SOLUTION KEY: VERTICAL PITCH OF A CHARGE-TRAP STRING

Question

A vertical string of four-bit cells stores charge in a continuous nitride layer that runs past all word lines. Each word line has gate length L along the string, and neighbouring word lines are separated by a dielectric spacer of thickness s. The vertical pitch is P = L + s. After a time t, at most a fraction f of the charge stored under a gate may have moved out sideways. The largest voltage between adjacent word lines is V, and the field in the spacer may not exceed Eb. The charge spreads along the nitride with diffusion coefficient D. Show by two independent methods that, for small f,

P ≥ 2√(Dt/π)/f + V/Eb.

State what each method assumes, and evaluate the bound for a model cell.

Conventions

The coordinate x runs along the string, with x = 0 at the middle of the gate. At t = 0 the stored charge has uniform density c₀ per unit length for |x| < L/2, and the nitride outside is empty. The lost fraction λ is the share of this charge found at |x| > L/2 at time t. V and Eb are magnitudes. Two abbreviations are used:

L₀ = 2√(Dt/π)/f and u = L/(2√(Dt)).

"Early diffusion" means u ≫ 1. The function erfc(u) is (2/√π) ∫ exp(−v²) dv, taken from u to ∞.

(a) First derivation: diffusion equation and edge flux

Step 1. Transform the equation. The density obeys ∂c/∂t = D ∂²c/∂x². Let C(x,p) be the Laplace transform of c(x,t) in time, and let q = √(p/D). Then

pC − c₀ = D C″ for |x| < L/2,
pC = D C″ for |x| > L/2.

Step 2. Solve it. The solution that is even in x and bounded at infinity is

C = c₀/p + A cosh(qx) inside,
C = B exp[−q(|x| − L/2)] outside.

Continuity of density and of flux at x = L/2 requires

c₀/p + A cosh(qL/2) = B,
A sinh(qL/2) = −B.

Adding the two equations gives A exp(qL/2) = −c₀/p. Hence

A = −(c₀/p) exp(−qL/2),
B = (c₀/p) exp(−qL/2) sinh(qL/2).

Step 3. Find the flux. The transform of the outward flux at the right edge is

DqB = (c₀/2) √(D/p) [1 − exp(−qL)].

The left edge carries the same outward flux. Integration over time divides the transform by p, and the initial charge is c₀L. The transform of the lost fraction is therefore

Λ(p) = √D [1 − exp(−L√(p/D))] / (L p^(3/2)).

Step 4. Return to time. The inverse transform of p^(−3/2) is 2√(t/π). The inverse transform of p^(−3/2) exp(−k√p), with k > 0, is

2√(t/π) exp(−k²/4t) − k erfc(k/(2√t)).

With k = L/√D this gives

λ = [2√(Dt/π)/L] [1 − ε(u)],
ε(u) = exp(−u²) − √π u erfc(u).

Step 5. Bound the correction. In the integral for erfc(u) the variable v exceeds u, so inserting the factor v/u enlarges the integrand. The enlarged integral is elementary, and it shows that erfc(u) < exp(−u²)/(√π u). It follows that

0 < ε(u) < exp(−u²).

The correction vanishes for u → ∞, which leaves the early law λ = 2√(Dt/π)/L.

The full loss and the early law run together from about u = 2 upwards, whereas at small u the early law climbs past 1 and the full loss levels off below 1. Both are plotted against u, the only combination of L, D and t on which λ depends.

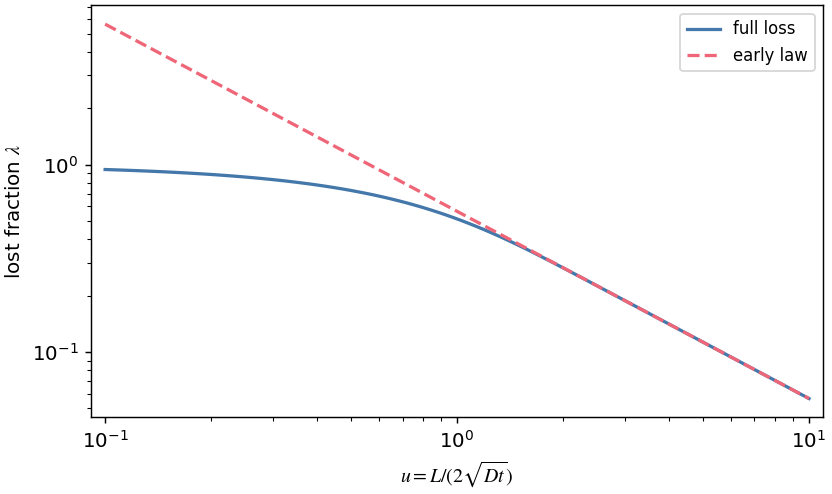

Step 6. Obtain the gate length. Written in u, the loss is λ = [1 − exp(−u²)]/(√π u) + erfc(u), with derivative

dλ/du = −[1 − exp(−u²)]/(√π u²) < 0.

At fixed Dt the loss thus falls steadily as L grows, and one length L* gives λ = f. Setting λ = f in Step 4 yields

L* = L₀ [1 − ε(u*)], where u* = L*/(2√(Dt)).

Since λ is positive at every finite u, the limit f → 0 forces u* → ∞, and L*/L₀ → 1. To leading order in small f the retention condition is

L ≥ 2√(Dt/π)/f.

Step 7. Obtain the spacer thickness. Let the spacer be free of charge, of uniform permittivity, and bounded by parallel word-line planes. The potential φ then obeys φ″ = 0 and varies linearly across s. The field magnitude is V/s, and V/s ≤ Eb gives s ≥ V/Eb.

Step 8. Add. The two conditions restrict different lengths, so the smallest sum is the sum of the smallest lengths:

P = L + s ≥ 2√(Dt/π)/f + V/Eb.

(b) Second derivation: displacement statistics and a path integral of the field

Step 1. Count the escapes by geometry. Follow one carrier. Its starting point is uniformly distributed over the gate length, and its displacement X during t is independent of that point. Take X = r with 0 < r < L. The carrier ends outside the gate region if it started within r of the right edge, which has probability r/L. A displacement −r gives the same probability at the left edge. If |X| ≥ L, the carrier ends outside from every starting point. Averaging over X gives

λ = ⟨min(|X|, L)⟩/L.

Step 2. Find the mean displacement. Let X be the sum of many independent, identically distributed short hops with zero mean and total variance 2Dt. In the limit of many hops the central limit theorem gives the probability density

g(r) = exp(−r²/4Dt)/√(4πDt).

The mean magnitude is

⟨|X|⟩ = 2 ∫ r g(r) dr (from 0 to ∞) = 4Dt/√(4πDt) = 2√(Dt/π).

Step 3. Enclose the loss between two bounds. Because min(|X|, L) ≤ |X|, the loss satisfies λ ≤ ⟨|X|⟩/L. The amount by which it falls short of this value is

(2/L) ∫ (r − L) g(r) dr (from L to ∞).

This is smaller than the same integral with r in place of r − L, which equals [2√(Dt/π)/L] exp(−L²/4Dt). Therefore

[2√(Dt/π)/L] [1 − exp(−u²)] < λ < 2√(Dt/π)/L.

Step 4. Obtain the gate length. The upper bound shows that L = L₀ meets the retention condition at any f. For the converse, min(|X|/L, 1) never increases when L increases, so λ never increases either. It is positive at every finite L. A vanishing f therefore forces u → ∞, where the two bounds merge. The condition λ ≤ f then becomes, to leading order,

L ≥ ⟨|X|⟩/f = 2√(Dt/π)/f.

The required gate length is the mean distance moved by a carrier, divided by the allowed loss.

Step 5. Obtain the spacer thickness. Take a straight path of length s across the spacer. The voltage is the magnitude of the path integral of the field component along it. That integral cannot exceed the largest field magnitude times s:

V ≤ E_max s ≤ Eb s.

Hence s ≥ V/Eb for every field profile, with equality when the field is uniform and equal to Eb.

Step 6. Add. With P = L + s,

P ≥ 2√(Dt/π)/f + V/Eb.

(c) What each route assumes

Both routes assume:
• a uniform initial charge under the gate and none elsewhere in the nitride;
• motion along the string with constant D, unaffected by fields or by other carriers;
• no loss through the oxides, and a nitride long enough to be treated as infinite;
• small f, for the bound to be necessary as well as sufficient.

The first route also assumes:
• Fick's law at every point, with density and flux continuous at the gate edges;
• a charge-free spacer of uniform permittivity between parallel planes.

The second route also assumes:
• a displacement that does not depend on the starting point;
• many independent hops, each short compared with √(2Dt), so that the Gaussian density applies.

For the spacer, the second route needs neither uniform permittivity nor absence of charge to prove that V/Eb is necessary. A uniform field is needed for that thickness to be sufficient.

(d) Evaluation for a four-bit model cell

The given conditions are f = 0.02, that is 2 percent, t = 10⁸ s and V = 10 V. The assumed model parameters are D = 2.5 × 10⁻⁹ nm²/s and Eb = 0.5 V/nm.

Diffusion length: √(Dt) = 0.500 nm.
Gate length: L ≥ 28.2 nm.
Spacer thickness: s ≥ 20 nm.
Pitch: P ≥ 48.2 nm.

These lengths belong to the model. Its Gaussian density presupposes hops short compared with √(2Dt) = 0.707 nm.

Check of the small-f step. At L = L₀ one has u² = 1/(πf²) = 796. The relative correction to the early loss is therefore below exp(−796).

Meaning for the four-bit levels. Four bits need 16 levels, numbered 0 to 15. Let the levels be equally spaced in threshold voltage, and let the threshold shift be proportional to the charge under the gate, with no charge at level 0. The top level then holds 15 spacings of shift and loses 15f = 0.30 of one spacing.

Effect of a stricter requirement. The gate length varies as √t/f. Halving f at fixed t doubles it, and so does a fourfold t at fixed f. With the spacer unchanged, either change raises the pitch bound to 76.4 nm.